QUESTION

Does the peroxide supply cap my cobalt removal rate, or can a more reactive surface beat it?

I polish a blanket cobalt film on a wafer of diameter 300 mm. The slurry flows at 3 cm³/s and contains 30 mol/m³ of hydrogen peroxide, which is low. The cobalt leaves as Co²⁺. I need a removal rate of 3 nm/s. A colleague says that the rate cannot exceed

R_b = 2 η Q C Vm / (z A),

whatever I do to the surface chemistry. Here Q is the slurry flow, C the peroxide concentration, η the fraction delivered, Vm the molar volume of the metal, z its valence after oxidation and A the wafer area. Is there a smallest possible model in which I can see this ceiling, see whether it can be reached, and check it with numbers?

ANSWER

Yes: one stirred cell of slurry with one unknown concentration is enough. In steady state its removal rate stays below R_b for every finite surface reactivity and tends to R_b as the reactivity grows without limit. For a model cobalt film with an assumed molar volume Vm = 7 cm³/mol and an assumed delivered fraction η = 0.2, the ceiling is 1.78 nm/s. Your target lies above it, so a more reactive surface alone cannot sustain that target in the model.

1. Where the factor 2/z comes from

Peroxide takes up two electrons:

H₂O₂ + 2 H⁺ + 2 e⁻ → 2 H₂O

A metal atom M oxidised to valence z gives up z electrons:

M → Mᶻ⁺ + z e⁻

Equal numbers of electrons given and taken require

2 M + z H₂O₂ + 2z H⁺ → 2 Mᶻ⁺ + 2z H₂O.

One mole of peroxide therefore oxidises 2/z moles of metal. For z = 2 that is one cobalt atom per peroxide molecule.

2. The model

The premises are these.

- The slurry between wafer and pad is one well-stirred layer of constant thickness h and area A. Its peroxide concentration is c(t).
- A stream ηQ enters this layer with concentration C, and an equal stream leaves with concentration c. The rest of the slurry misses the layer.
- Peroxide reacts at the metal at the rate k c per unit area, with constant k. All of it oxidises metal to valence z, and the oxidised metal leaves at once.
- Peroxide is the only electron acceptor, and no metal leaves unoxidised.

Define the supply velocity u = ηQ/A. The peroxide balance, divided by A, is

h dc/dt = u (C − c) − k c.

The removal rate, as a thickness of metal per unit time averaged over the wafer, is

R(t) = (2 Vm/z) k c(t).

3. Steady state

Setting dc/dt = 0 gives c = u C/(u + k). Hence

R_ss = (2 Vm C/z) · u k/(u + k) = s R_b, with s = k/(u + k) and R_b = 2 Vm u C/z.

Inserting u = ηQ/A turns R_b into 2 η Q C Vm/(z A), your colleague's expression. The factor s is the fraction of the delivered peroxide that reacts. It lies between 0 and 1 for positive u and k, so R_ss < R_b. As k → ∞ at fixed u, s → 1 and R_ss → R_b. No smaller ceiling would therefore hold for all values of k.

The same result can be written as a sum of two resistances:

1/R_ss = 1/R_b + 1/R_k, with R_k = 2 Vm k C/z.

R_k is the rate the surface would have if the slurry in the layer kept its full concentration C.

4. Numbers

I assume a surface rate constant k = 0.03 mm/s and a layer thickness h = 0.03 mm. These two values, like η and Vm, are parameters of the model, so the rates below belong to the model and not to a measured cobalt film.

Wafer area A: 707 cm²
Supply velocity u: 0.00849 mm/s
Fraction of peroxide used s: 0.779
Supply ceiling R_b: 1.78 nm/s
Surface rate at full concentration R_k: 6.30 nm/s
Steady removal rate R_ss: 1.39 nm/s

The surface could remove metal faster than your target if its slurry stayed fresh, since R_k exceeds 3 nm/s. It does not stay fresh: the reaction lowers the concentration in the layer to 6.62 mol/m³, and the steady rate falls below both R_k and R_b.

Can a more reactive surface lift the steady rate past the supply ceiling? The plot shows R_ss against k, with the wafer diameter fixed at 300 mm, Q = 3 cm³/s, C = 30 mol/m³, η = 0.2, Vm = 7 cm³/mol and z = 2. The rate first climbs with k, then flattens just below R_b and never comes near the target R_t.

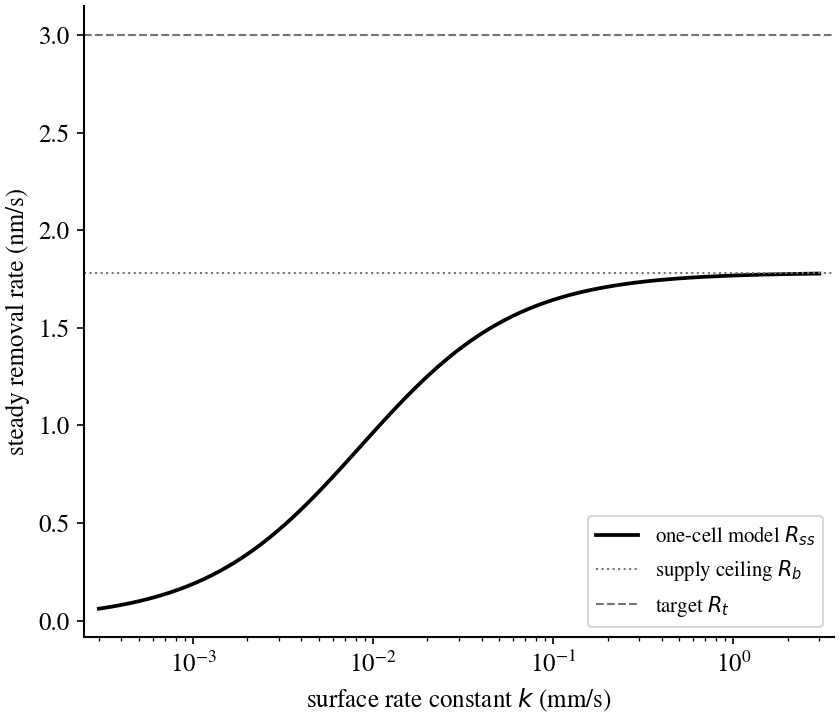

5. Why the first seconds can break the ceiling

Let the layer be filled with fresh slurry at t = 0, so that c(0) = C. The balance then has the solution

c(t) = C [u + k exp(−λt)]/(u + k), with λ = (u + k)/h.

The initial removal rate is R_k. With the numbers above it is 6.30 nm/s, which is larger than R_b. This does not violate the electron count, because the metal is then also using peroxide that was already in the layer.

Setting R(t) = R_b gives exp(−λt) = (u/k)². For k > u, the removal rate therefore drops to the ceiling at

t* = (2/λ) ln(k/u),

which is 1.97 s here. After that it stays below the ceiling, because c(t) falls steadily towards its final value.

Integrating R(t) gives the thickness removed up to time t:

D(t) = s R_b t + s² I [1 − exp(−λt)], with I = 2 Vm h C/z.

I is the thickness of metal that the peroxide stored in the layer at the start can oxidise. It is 6.30 nm in the model.

6. Comparison with the general statement

The general bound needs neither stirring nor a rate law. Suppose that over a time T

- peroxide enters the space under the wafer at the rate ηQC,
- an amount n₀ of peroxide is there at the start,
- each peroxide molecule takes at most two electrons from the metal, and nothing else takes any,
- the film starts as metal, and each atom removed has given up z electrons.

The amounts of peroxide that leave and that remain at the end cannot be negative. The amount consumed is therefore at most ηQCT + n₀. Multiplying by 2/z gives the largest amount of metal removed, and multiplying by Vm/A turns this into a thickness:

D(T) ≤ R_b T + 2 Vm n₀/(z A).

Dividing by T shows that the mean rate can exceed R_b by at most 2 Vm n₀/(z A T). This excess tends to zero as T grows. In steady state the stored amount does not change, so it supplies nothing, and R ≤ R_b holds directly.

In the one-cell model n₀ = h A C, and the general bound becomes D(T) ≤ R_b T + I. The model's D(T) carries the factors s and s²[1 − exp(−λT)] in front of these same two terms. Both factors are below 1, and both tend to 1 as k → ∞ at fixed T > 0. The smallest model thus approaches the complete general bound, including the stored peroxide.

For T = 60 s the comparison reads:

General bound R_b T + I: 113 nm
One-cell model D(T): 87.2 nm
Mean rate in the model D(T)/T: 1.45 nm/s

The difference between the first two lines is the metal that could have been oxidised by the peroxide that left the layer or was still in it at the end.

7. Does the ceiling depend on perfect stirring?

Cut the layer into two equal stirred cells in series, each with area A/2. The full stream ηQ passes through both. The steady balances are

u (C − c₁) = (k/2) c₁ and u (c₁ − c₂) = (k/2) c₂.

Each cell therefore divides the concentration by 1 + k/(2u), and the total rate is

R₂ = R_b {1 − 1/[1 + k/(2u)]²}.

Since [1 + k/(2u)]² = 1 + k/u + k²/(4u²) is larger than 1 + k/u, two cells use more of the peroxide than one. With the same parameters R₂ = 1.55 nm/s, which is above the one-cell rate and still below R_b. Changing the mixing changes how closely the ceiling is approached, while the ceiling stays where it was.

8. How to tell that supply matters, and what to change

In the one-cell model both R_b and R_k are proportional to C. A removal rate proportional to peroxide concentration therefore does not tell a supply limit from a slow surface reaction. The flow does. With η and k held fixed,

d ln R_ss/d ln Q = k/(u + k) = s = R_ss/R_b.

The logarithmic slope of rate against flow equals the fraction of the ceiling that has been reached. A slope near 1 means supply control, and a slope near 0 means surface control. Here it is 0.779.

Your target R_t = 3 nm/s leads to two requirements at each setting, one from the general bound and one from the one-cell model.

Raise the concentration at the present flow. The general bound demands at least C R_t/R_b = 50.5 mol/m³. The one-cell model needs C R_t/R_ss = 64.8 mol/m³.

Raise the flow at the present concentration. The general bound demands at least Q R_t/R_b = 5.05 cm³/s. In the one-cell model the resistance formula gives

Q_new = Q (R_t/R_b)/(1 − R_t/R_k),

which is 9.64 cm³/s. This formula requires R_t < R_k, because more flow cannot raise the rate above that of a surface in fresh slurry.

Doubling the flow shows the difference between the two requirements. The ceiling rises to 3.57 nm/s and clears your target, but the model's steady rate reaches only 2.28 nm/s and does not.

Your colleague's bound is therefore right for steady removal under the premises of section 6. A ceiling at or above your target is necessary for reaching it but, as the doubled flow shows in the one-cell model, not sufficient.